# The Langmuir–McLean segregation isotherm

A dilute solute B in a host A can sit in the grains or at the grain boundaries. This guide derives the fraction of boundary sites that B occupies at equilibrium. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Every site holds one atom, A or B. There are $M$ equivalent interface sites and $N$ bulk sites, and both numbers are fixed.
2. Temperature $T$ and pressure are fixed. Atoms change places until equilibrium is reached.
3. Atoms do not interact through their arrangement: the free energy of a configuration is a sum of site terms. An atom of species $s$ contributes $g_s^{\rm i}$ on an interface site and $g_s^{\rm b}$ on a bulk site. These terms include vibrations but no entropy of arrangement.
4. The bulk is a reservoir: $N\to\infty$ at fixed $M$, and the total number $n$ of B atoms grows so that $n/N\to x$, with $0<x<1$.

Energies are per atom, and $k$ is the Boltzmann constant. The interface occupancy is
$$\theta=\frac{\langle m\rangle}{M}=\frac{\Gamma}{\Gamma_{\rm sat}},$$
where $m$ is the number of B atoms on interface sites, $\Gamma$ is the mean number of these atoms per interface area, and $\Gamma_{\rm sat}$ is the number of interface sites per area. Thus $\Gamma$ counts all B atoms on the interface sites. The same number of bulk sites would hold $x\,\Gamma_{\rm sat}$ per area, so the excess over the bulk is $\Gamma_{\rm sat}(\theta-x)$.

## Step 1: the free energy of one exchange

**Predict:** when a B atom moves from the bulk to the interface, how many site terms change?

Four terms change, because an A atom must move the other way. With $m$ solute atoms at the interface, a configuration has the free energy
$$G_m=m\,g_B^{\rm i}+(M-m)\,g_A^{\rm i}+(n-m)\,g_B^{\rm b}+(N-n+m)\,g_A^{\rm b}.$$
Subtracting $G_m$ from $G_{m+1}$ gives
$$G_{m+1}-G_m=g_B^{\rm i}-g_A^{\rm i}-g_B^{\rm b}+g_A^{\rm b}\equiv\Delta G_{\rm seg}.$$
This difference does not depend on $m$. A negative $\Delta G_{\rm seg}$ favours B at the interface.

## Step 2: count the arrangements

The $m$ interface solutes can be placed in $\binom{M}{m}$ ways and the remaining $n-m$ solutes in $\binom{N}{n-m}$ ways. Each configuration has the Boltzmann weight $e^{-G_m/kT}$, so the total weight of the value $m$ is
$$w_m=\binom{M}{m}\binom{N}{n-m}e^{-G_m/kT}.$$

**Predict:** what remains of the factorials in the ratio $w_{m+1}/w_m$?

Two simple fractions remain:
$$\frac{\binom{M}{m+1}}{\binom{M}{m}}=\frac{M-m}{m+1},\qquad
\frac{\binom{N}{n-m-1}}{\binom{N}{n-m}}=\frac{n-m}{N-n+m+1}.$$
With $K=e^{-\Delta G_{\rm seg}/kT}$, the ratio is therefore
$$\frac{w_{m+1}}{w_m}=\frac{M-m}{m+1}\;\frac{n-m}{N-n+m+1}\;K.$$

## Step 3: let the bulk become a reservoir

Divide the numerator and denominator of the second fraction by $N$. Since $m\le M$ stays finite while $N\to\infty$,
$$\frac{n-m}{N-n+m+1}\;\to\;\frac{x}{1-x}.$$
Define
$$y=\frac{x}{1-x}\,K .$$
The ratio becomes $w_{m+1}/w_m=y\,(M-m)/(m+1)$. Multiplying these ratios from $0$ up to $m-1$ gives
$$\frac{w_m}{w_0}=y^m\prod_{j=0}^{m-1}\frac{M-j}{j+1}=\binom{M}{m}y^m .$$

## Step 4: take the mean

**Predict:** what is the sum of these relative weights over all $m$?

By the binomial theorem it is
$$Z=\sum_{m=0}^{M}\binom{M}{m}y^m=(1+y)^M .$$
The operation $y\,d/dy$ brings down a factor $m$ in each term, so
$$\langle m\rangle=\frac{y}{Z}\frac{dZ}{dy}=\frac{My}{1+y},\qquad \theta=\frac{y}{1+y}.$$
It follows that $1-\theta=1/(1+y)$ and $\theta/(1-\theta)=y$. Inserting $y$ gives the **Langmuir–McLean isotherm**:
$$\boxed{\frac{\theta}{1-\theta}=\frac{x}{1-x}\,\exp\!\left(-\frac{\Delta G_{\rm seg}}{kT}\right)}$$

As a check, $\Delta G_{\rm seg}=0$ gives $\theta=x$: without a free-energy preference, the interface has the bulk composition.

## Step 5: the dilute enrichment ratio

Solving for $\theta$ and dividing by $x$ gives
$$\frac{\theta}{x}=\frac{K}{1-x+Kx}.$$

**Predict:** is $x\ll1$ sufficient for $\theta/x\approx K$?

It is not sufficient. The denominator is close to 1 when both $x\ll1$ and $Kx\ll1$. The second condition says that the interface, too, is sparsely occupied. At fixed $K$,
$$\lim_{x\to0}\frac{\theta}{x}=K=e^{-\Delta G_{\rm seg}/kT}.$$

## Step 6: separate enthalpy and entropy

Take the logarithm of the isotherm and define
$$L=\ln\frac{\theta(1-x)}{(1-\theta)x}=-\frac{\Delta G_{\rm seg}}{kT}.$$
With $\Delta G_{\rm seg}=\Delta H_{\rm seg}-T\Delta S_{\rm seg}$ this becomes
$$L=-\frac{\Delta H_{\rm seg}}{k}\,\frac1T+\frac{\Delta S_{\rm seg}}{k}.$$
Here $\Delta S_{\rm seg}$ contains no entropy of arrangement, because Step 2 has counted the arrangements separately.

Now add a fifth premise: $\Delta H_{\rm seg}$ and $\Delta S_{\rm seg}$ do not depend on $T$. A plot of $L$ against $1/T$ is then a straight line with slope $-\Delta H_{\rm seg}/k$ and intercept $\Delta S_{\rm seg}/k$ at $1/T=0$.

Without the fifth premise, the local slope still gives the enthalpy at that temperature. At constant pressure $\Delta S_{\rm seg}=-d\Delta G_{\rm seg}/dT$, so
$$\frac{d}{dT}\frac{\Delta G_{\rm seg}}{T}=-\frac{\Delta S_{\rm seg}}{T}-\frac{\Delta G_{\rm seg}}{T^2}=-\frac{\Delta H_{\rm seg}}{T^2}.$$
Since $d(1/T)=-dT/T^2$, this means $dL/d(1/T)=-\Delta H_{\rm seg}/k$.

**Predict:** at fixed $x$, does a plot of $\ln\theta$ have the same slope?

From $\ln\theta=\ln y-\ln(1+y)$ one finds $d\ln\theta/d\ln y=1/(1+y)=1-\theta$. At fixed $x$, $\ln y$ and $L$ differ by a constant, so
$$\frac{d\ln\theta}{d(1/T)}=-(1-\theta)\frac{\Delta H_{\rm seg}}{k}.$$
The factor $1-\theta$ reduces the magnitude of the slope when $\Delta H_{\rm seg}\neq0$.

## Numerical illustration: grain boundaries in a metal line

Consider a model metal line with a substitutional solute B that satisfies all five premises. The bulk fraction is $x=$ 0.001, and the assumed density of boundary sites is $\Gamma_{\rm sat}=$ 10 nm$^{-2}$. Two made-up equilibrium readings are $\Gamma=$ 8.0 nm$^{-2}$ at 700 K and $\Gamma=$ 1.8 nm$^{-2}$ at 1100 K. The task is to find $\Gamma$ at 900 K.

**Convert the readings.** Dividing by $\Gamma_{\rm sat}$ gives $\theta$, and the definition in Step 6 gives $L$:

| $T$ (K) | $\theta$ | $L$ |
|---|---|---|
| 700 | 0.800 | 8.29 |
| 1100 | 0.180 | 5.39 |

**Find the slope and intercept.** Label the readings 1 and 2 in the order of the table. Then
$$\Delta H_{\rm seg}=-k\,\frac{L_1-L_2}{1/T_1-1/T_2},\qquad
\Delta S_{\rm seg}=kL_1+\frac{\Delta H_{\rm seg}}{T_1}.$$
The results are $\Delta H_{\rm seg}=$ −0.482 eV and $\Delta S_{\rm seg}/k=$ 0.311.

**Predict:** will the occupancy at 900 K lie between the two readings?

It will. At fixed $x$, a negative $\Delta H_{\rm seg}$ makes $L$, and with it $\theta$, fall steadily as $T$ rises.

**Evaluate the isotherm.** At 900 K, $\Delta G_{\rm seg}=\Delta H_{\rm seg}-T\Delta S_{\rm seg}=$ −0.506 eV and $K=$ 678. Hence
$$\theta=\frac{Kx}{1-x+Kx}$$
equals 0.404, and $\Gamma=\theta\,\Gamma_{\rm sat}=$ 4.04 nm$^{-2}$.

**Compare with the dilute formula.** The enrichment ratio $\theta/x$ is 404, which is smaller than $K$. The reason is the product $Kx=$ 0.678: it raises the denominator $1-x+Kx$ to 1.68, although the bulk itself is dilute.

Step 5 is illustrated here by the enrichment ratio $\theta/x$ as a function of the bulk fraction $x$, at a fixed temperature of 900 K and thus fixed $K=$ 678. The ratio approaches $K$ towards small $x$, but it falls away while $x$ is still far below 1. At the bulk fraction of the metal line, $x=$ 0.001, it is already clearly below the dilute limit.

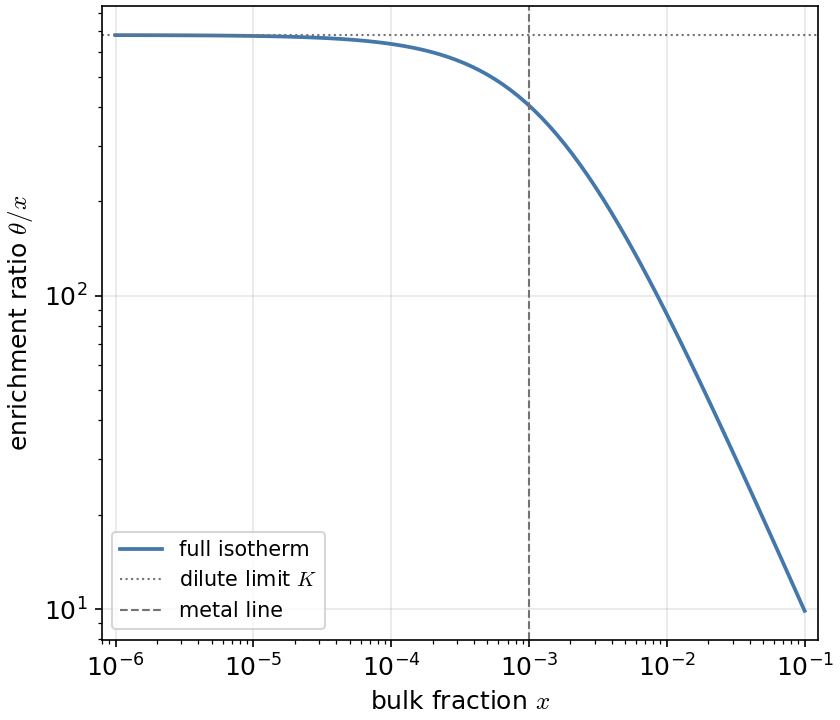

**Compare with the other plot.** Replacing $L$ by $\ln\theta$ in the formula for $\Delta H_{\rm seg}$ would give −0.247 eV. Its magnitude is smaller than that of the model's segregation enthalpy, as the factor $1-\theta$ requires.